## GeO loss at high oxygen pressure: which changes matter?

**Question.** I raise pure O₂ over a GeO₂ film from 1 to 70 bar at 550 °C. How does the GeO loss respond if I change one condition of the high-pressure step?

**Premises.** The gas is ideal and GeO is dilute in it. The GeO₂ surface stays equilibrated through

$$\mathrm{GeO_2(s)\rightleftharpoons GeO(g)+\tfrac12 O_2(g)}.$$

GeO crosses a gas layer of fixed thickness $\delta$ without reacting, and its pressure is zero at the outer edge. With $p^\circ=1$ bar and a dimensionless equilibrium constant $K(T)$, mass action gives

$$p_{\mathrm{GeO}}=K p^\circ\left(\frac{p^\circ}{P_{\mathrm{O_2}}}\right)^{1/2}.$$

The diffusivity is $D=D^\circ(T)\,p^\circ/P$, where $P$ is the total pressure. In steady state the GeO profile is linear, so the number flux is

$$J=\frac{D\,p_{\mathrm{GeO}}}{\delta k_BT}=\frac{D^\circ K\,(p^\circ)^{5/2}}{\delta k_BT}\,\frac{1}{P\,P_{\mathrm{O_2}}^{1/2}}.$$

In pure O₂, $P_{\mathrm{O_2}}=P$ and $J\propto P^{-3/2}$. My pressure step therefore cuts the loss by a factor of 586.

### Reasoning first

I compare each changed flux $J'$ with $J_{\mathrm{ref}}$, the flux in pure O₂ at 70 bar and 550 °C.

- **Stop at 35 bar.** Halving the pressure raises both $p_{\mathrm{GeO}}$ and $D$. The loss rises by $2^{3/2}$.
- **Keep 1 bar of O₂ and fill up to 70 bar with N₂.** I assume that GeO has the same diffusivity in N₂ as in O₂. Diffusion stays slow, but the equilibrium suppression disappears. The loss rises by the square root of the pressure ratio.
- **Halve $\delta$.** The gradient doubles, and so does the loss.
- **Heat to 600 °C.** For the model I assume a constant reaction enthalpy $\Delta H=$ 500 kJ/mol and $D^\circ\propto T^{3/2}$. Both $K$ and $D^\circ/T$ then grow with temperature, so the loss rises.

For the last case, the van 't Hoff equation gives, at fixed pressure,

$$\frac{d\ln J}{dT}=\frac{\Delta H}{RT^2}+\frac{1}{2T}.$$

Integrating from $T_0$ to $T$,

$$\frac{J(T)}{J(T_0)}=\left(\frac{T}{T_0}\right)^{1/2}\exp\left[\frac{\Delta H}{R}\left(\frac1{T_0}-\frac1T\right)\right].$$

### Then the numbers

The last column is the suppression that remains relative to $J_1$, the flux in pure O₂ at 1 bar and 550 °C with the original $\delta$.

| High-pressure step | $J'/J_{\mathrm{ref}}$ | $J_1/J'$ |
|---|---:|---:|
| Unchanged | 1 | 586 |
| 35 bar of pure O₂ | 2.83 | 207 |
| 1 bar of O₂, N₂ to 70 bar | 8.37 | 70 |
| Half the layer thickness | 2 | 293 |
| 600 °C | 67.6 | 8.67 |

All four changes raise the loss, and none of them cancels the full benefit of the pressure step. Of the four, heating costs the most in this model.

How far could I heat before the benefit is gone? I set $J(T)/J(T_0)$ equal to the original suppression factor, with $T_0$ the absolute temperature at 550 °C. The root is 628 °C. At that temperature, the model loses GeO at 70 bar as fast as it did at 1 bar and 550 °C.

The GeO loss in pure O₂ at 70 bar, as I heat the film, is plotted against the fixed loss $J_1$ at 1 bar and 550 °C, with $\delta$ unchanged and $\Delta H=$ 500 kJ/mol. The curve starts far below $J_1$, climbs steeply on the logarithmic scale and crosses it at 628 °C. Above that temperature, the hot high-pressure step loses more GeO than the cooler step at 1 bar.

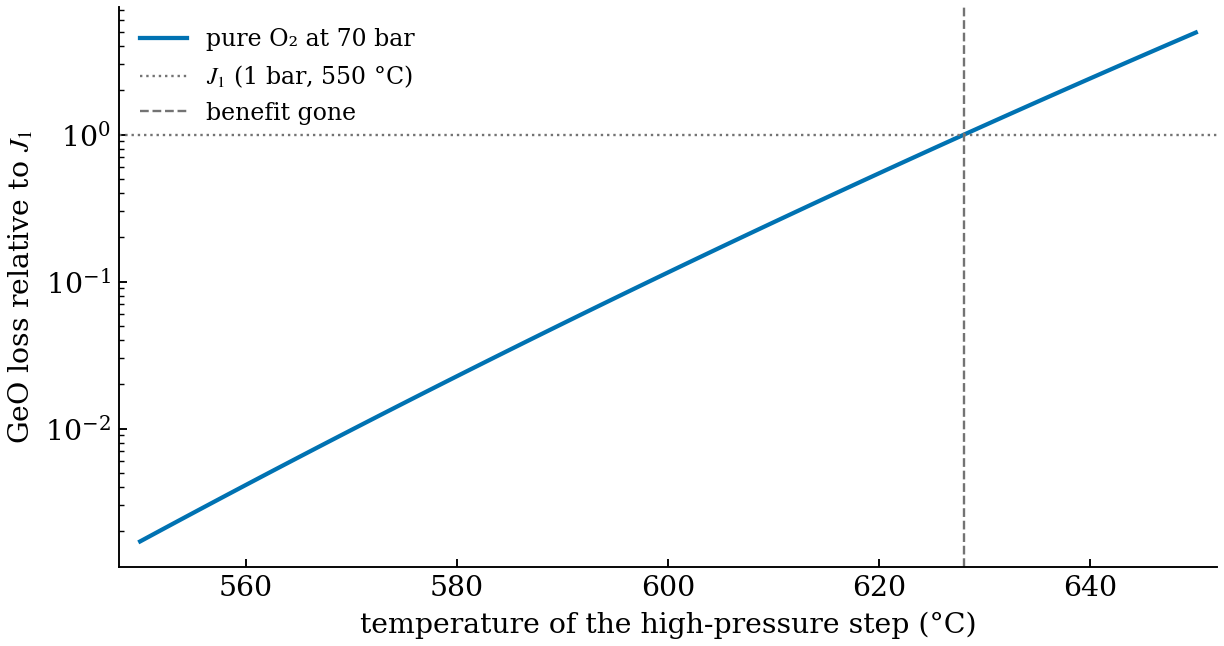

